Dear colleague,

For your stress-driven aluminium bicrystals, two quantities follow from geometry: the ratio of grain translation to boundary migration, and the rotation of a cylindrical grain as it shrinks. I derive both twice, first from the steps that move a flat boundary, then from the dislocation content of a curved one.

\section*{Conventions and result}

The tilt axis is $[001]$, pointing towards you, and angles count counterclockwise. The flat boundary is the plane $y=0$. The upper lattice is a reference lattice, with $[100]$ along $x$ and $[010]$ along $y$, turned by $+\theta/2$. The lower lattice is the same reference turned by $-\theta/2$, with $0<\theta<\pi/2$. The boundary is therefore a symmetric tilt boundary. Its velocity along $+y$ is $v_n$, and the velocity of the upper grain relative to the lower one along $+x$ is $v_\parallel$. The coupling factor $\beta$ is defined by
\begin{equation}
v_\parallel=\beta\,v_n .
\label{def}
\end{equation}

For the cylinder, of radius $R(t)$ and with its axis along $[001]$, the inner lattice is turned by $\theta$ relative to the outer one. Here $v_n=-\dot R$ counts inward, and $v_\parallel=R\dot\theta$ is the counterclockwise velocity of the inner grain relative to the outer one at the boundary. At the lowest point of the cylinder the inner grain lies above the boundary, inward is $+y$ and counterclockwise is $+x$, so the two conventions agree.

Two modes are treated here, named after the lattice vectors that produce them:
\begin{equation}
\beta_{100}=2\tan\frac{\theta}{2},\qquad
\beta_{110}=-2\tan\left(\frac{\pi}{4}-\frac{\theta}{2}\right).
\label{beta}
\end{equation}
In either mode $\beta=b/h$, where $b$ and $h$ are the Burgers vector and step height of the disconnection that moves the boundary. The coupled cylinder obeys
\begin{equation}
\frac{d\theta}{dt}=-\frac{\beta}{R}\frac{dR}{dt},
\label{rate}
\end{equation}
with the integrals
\begin{equation}
R\sin\frac{\theta}{2}=\mathrm{const}\quad(100),\qquad
R\sin\left(\frac{\pi}{4}-\frac{\theta}{2}\right)=\mathrm{const}\quad(110).
\label{inv}
\end{equation}
On shrinking, $\theta$ increases in the first mode and decreases in the second.

The coupling factor $\beta$ is plotted here against the misorientation $\theta$ for both modes; no other parameter enters. It is positive in the $100$ mode and negative in the $110$ mode. The $110$ mode has the larger magnitude below 45$^\circ$, the $100$ mode above it.

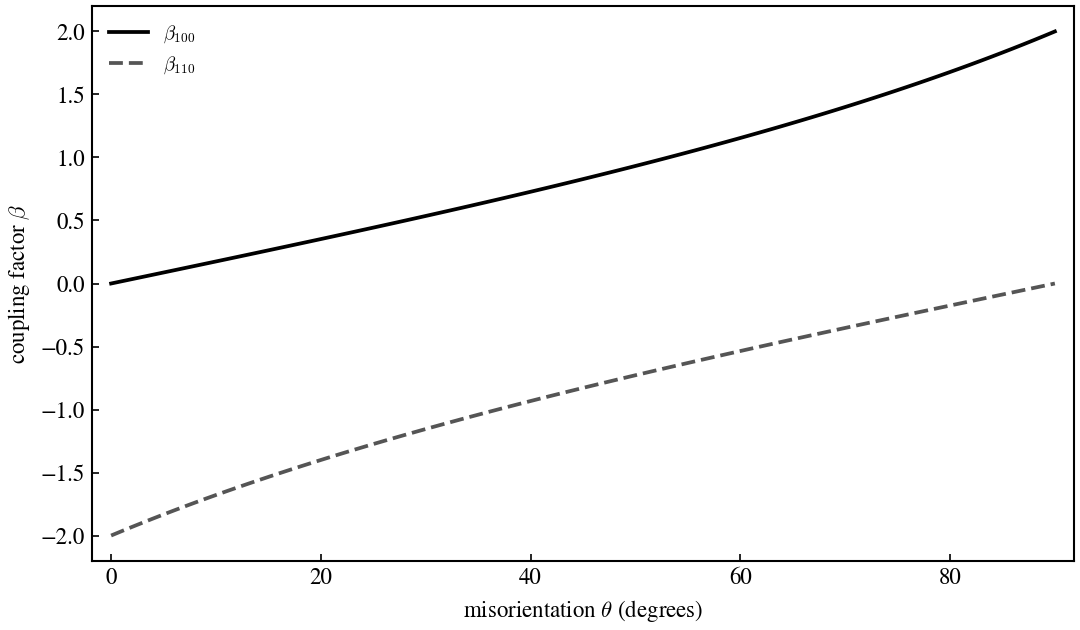

\section*{First derivation: steps on a flat boundary}

A disconnection is a line defect in the boundary that carries a step of height $h$ and a Burgers vector $b$ along $x$. When it has crossed the whole boundary, the boundary has advanced by $h$ and the upper grain has shifted by $b$ relative to the lower one. If disconnections cross at a rate $\nu$, then $v_n=\nu h$ and $v_\parallel=\nu b$, so
\begin{equation}
\beta=\frac{b}{h}.
\label{bh}
\end{equation}

To find $b$ and $h$, let the two lattices share a site at the origin. Take the lattice vector of length $L$ along $[010]$ in each crystal; in fcc aluminium with cube edge $a$, $L=a$. In the upper and lower crystals it reads
\begin{equation}
\mathbf t_U=L\left(-\sin\frac{\theta}{2},\,\cos\frac{\theta}{2}\right),\qquad
\mathbf t_L=L\left(\sin\frac{\theta}{2},\,\cos\frac{\theta}{2}\right).
\label{tt}
\end{equation}
Both vectors rise by the same height. Now convert the layer between $y=0$ and that height from the upper lattice to the lower one, and shift the upper grain by $\mathbf t_L-\mathbf t_U$. The upper-lattice site that stood at $\mathbf t_U$ then stands at $\mathbf t_L$, which is a site of the extended lower lattice. Seen from $\mathbf t_L$, the two lattices are placed as they were when seen from the origin. The boundary has thus been reproduced one step higher, with
\begin{equation}
b=2L\sin\frac{\theta}{2},\qquad h=L\cos\frac{\theta}{2}.
\label{bh100}
\end{equation}
The shift is parallel to the layer and preserves its volume. Both lattices have the same density, so no atoms have to be supplied or removed. The quotient of the two expressions is $\beta_{100}$, and $L$ cancels.

The fourfold axis permits another pairing. Take $[110]$ in the upper crystal and $[\bar110]$ in the lower one, which are equivalent directions. With $L'$ the length of the lattice vector, equal to $a/\sqrt2$ in fcc, and $\psi=\pi/4-\theta/2$,
\begin{equation}
\mathbf t_U=L'(\sin\psi,\cos\psi),\qquad
\mathbf t_L=L'(-\sin\psi,\cos\psi).
\label{tt110}
\end{equation}
The same argument gives $b=-2L'\sin\psi$ and $h=L'\cos\psi$, hence $\beta_{110}=-2\tan\psi$.

For the cylinder, assume that every element of its boundary couples with this $\beta$, whatever its inclination, and that the cylinder stays circular. Inserting $v_\parallel=R\dot\theta$ and $v_n=-\dot R$ into (\ref{def}) gives (\ref{rate}). In the first mode the variables separate:
\begin{equation}
\frac{d\theta}{2\tan(\theta/2)}=-\frac{dR}{R}
\quad\Rightarrow\quad
\ln\sin\frac{\theta}{2}=-\ln R+\mathrm{const}.
\label{sep}
\end{equation}
This is the first integral in (\ref{inv}). In the second mode $d\theta=-2\,d\psi$, so (\ref{rate}) becomes $d\psi/\tan\psi=-dR/R$, and $R\sin\psi$ is constant.

\section*{Second derivation: dislocation content of a cylinder}

This route starts from the cylinder and reaches the flat boundary last. Let $Q(\varphi)$ be the rotation by $\varphi$ in the plane and $J=Q(\pi/2)$. Work in the median frame, where the inner lattice is $Q(\theta/2)$ times the reference lattice and the outer one is $Q(-\theta/2)$ times it. A vector $\mathbf p$ in the boundary corresponds to $Q(-\theta/2)\mathbf p$ in the reference lattice when it is read in the inner crystal, and to $Q(\theta/2)\mathbf p$ when it is read in the outer one. The Frank--Bilby equation identifies the mismatch, here taken as outer minus inner, with the total Burgers vector of the dislocations that $\mathbf p$ crosses:
\begin{equation}
\mathbf B(\mathbf p)=\left[Q\left(\frac{\theta}{2}\right)-Q\left(-\frac{\theta}{2}\right)\right]\mathbf p
=2\sin\frac{\theta}{2}\,J\mathbf p .
\label{fb}
\end{equation}

Consider the sector of the cylinder between polar angles $\alpha$ and $\alpha+d\alpha$, fixed in the median frame. Its arc is $\mathbf p=R\,d\alpha\,\mathbf e_\alpha$, and $J\mathbf e_\alpha=-\mathbf e_r$. Therefore
\begin{equation}
d\mathbf B=-2R\sin\frac{\theta}{2}\;\mathbf e_r\,d\alpha .
\label{sector}
\end{equation}
Perfect coupling here means that each sector keeps its Burgers content while the boundary moves inward. The direction $\mathbf e_r$ of the sector is fixed in the reference lattice, so the magnitude must stay constant:
\begin{equation}
R\sin\frac{\theta}{2}=\mathrm{const}.
\label{cons}
\end{equation}
The same content sits on a shorter arc, and a larger misorientation accommodates it. Differentiation with respect to time gives
\begin{equation}
\dot R\sin\frac{\theta}{2}+\frac{R\dot\theta}{2}\cos\frac{\theta}{2}=0
\quad\Rightarrow\quad
R\dot\theta=2\tan\frac{\theta}{2}\,(-\dot R).
\label{diffc}
\end{equation}
The left side of the last equation is $v_\parallel$ and the bracket is $v_n$, so $\beta_{100}=2\tan(\theta/2)$ follows without any step vectors.

The second mode comes from a second description of the same pair of lattices. A quarter turn maps the reference lattice onto itself, so a misorientation $\theta$ may also be written as $\theta-\pi/2$. The new reference lattice is the old one turned by $\pi/4$, and the median frame is unchanged. Replacing $\theta$ by $\theta-\pi/2$ in (\ref{sector}) gives a content of magnitude $2R\sin(\pi/4-\theta/2)\,d\alpha$. If this content is the one that each sector keeps, then $R\sin(\pi/4-\theta/2)$ is constant, and differentiation gives
\begin{equation}
R\dot\theta=-2\tan\left(\frac{\pi}{4}-\frac{\theta}{2}\right)(-\dot R),
\label{diff110}
\end{equation}
which is $\beta_{110}$. The two conservation laws exclude each other during shrinkage, since one makes $\theta$ grow and the other makes it fall.

The ratio $v_\parallel/v_n$ contains neither $R$ nor $\alpha$. Letting $R\to\infty$ at fixed $\theta$ and $v_n$ therefore gives the same $\beta$ for a flat boundary, while $\dot\theta=v_\parallel/R$ tends to zero. A disconnection that moves this flat boundary by $h$ and translates the grain by $b$ must then satisfy $b/h=\beta$.

\section*{What this means for your bicrystals}

Let a shear stress $\sigma_{xy}=\tau>0$ act on the flat boundary. Its power per unit area is $\tau v_\parallel=\tau\beta v_n$, so it acts as a driving pressure
\begin{equation}
P=\tau\beta
\label{press}
\end{equation}
along $+y$. Suppose that the temperature is constant, that this shear is the sole driving force and that the boundary structure and the elastic state are unchanged after each step. The power must then be dissipated, so $\tau\beta v_n>0$. The upper grain translates along $+x$ in both modes, but the boundary moves up in the $100$ mode and down in the $110$ mode. If the boundary moves in one of these two modes, the direction of migration tells you which.

As an exercise, take $\theta=$ 12$^\circ$, $\tau=$ 5 MPa and a translation of 50 nm. In the $100$ mode the boundary rises by 238 nm under a pressure of 1.05 MPa. In the $110$ mode it descends by 30.9 nm under a downward pressure of 8.10 MPa.

Now take a cylindrical grain with the same initial misorientation and an initial radius of 400 nm. In the $100$ mode, shrinkage to 200 nm raises $\theta$ to 24.1$^\circ$. If the mode persists, $\theta$ reaches $90^\circ$ at a radius of 59.1 nm, where the fourfold axis makes the two lattice orientations equal. In the $110$ mode, $\theta$ reaches zero at the larger radius of 356 nm. In either mode the misorientation thus vanishes, up to a quarter turn, before the radius does.

\section*{What each route assumes}

Both routes take the grains as rigid and free of lattice strain, keep $[001]$ as the common axis, and hold for $0<\theta<\pi/2$ while one mode persists. Neither selects the mode.

The first route assumes that the flat boundary is symmetric, that it moves by the steps described, and that no sliding adds to the translation they produce. It proves $\beta$ for this inclination. For the cylinder it has to assume the same $\beta$ at every inclination, as well as a circular shape.

The second route assumes a circular cylinder whose misorientation is fully accounted for by its boundary dislocations, and it assumes that each sector keeps their total Burgers vector. No content may be annihilated, emitted or passed to a neighbouring sector. Independence of inclination is then a result. Additional sliding that turned the grain would change $R\sin(\theta/2)$, or its $110$ counterpart, so conservation already rules it out. For the flat boundary this route assumes that the coupling is the limit of that of a large cylinder.

With best regards,

your colleague in theory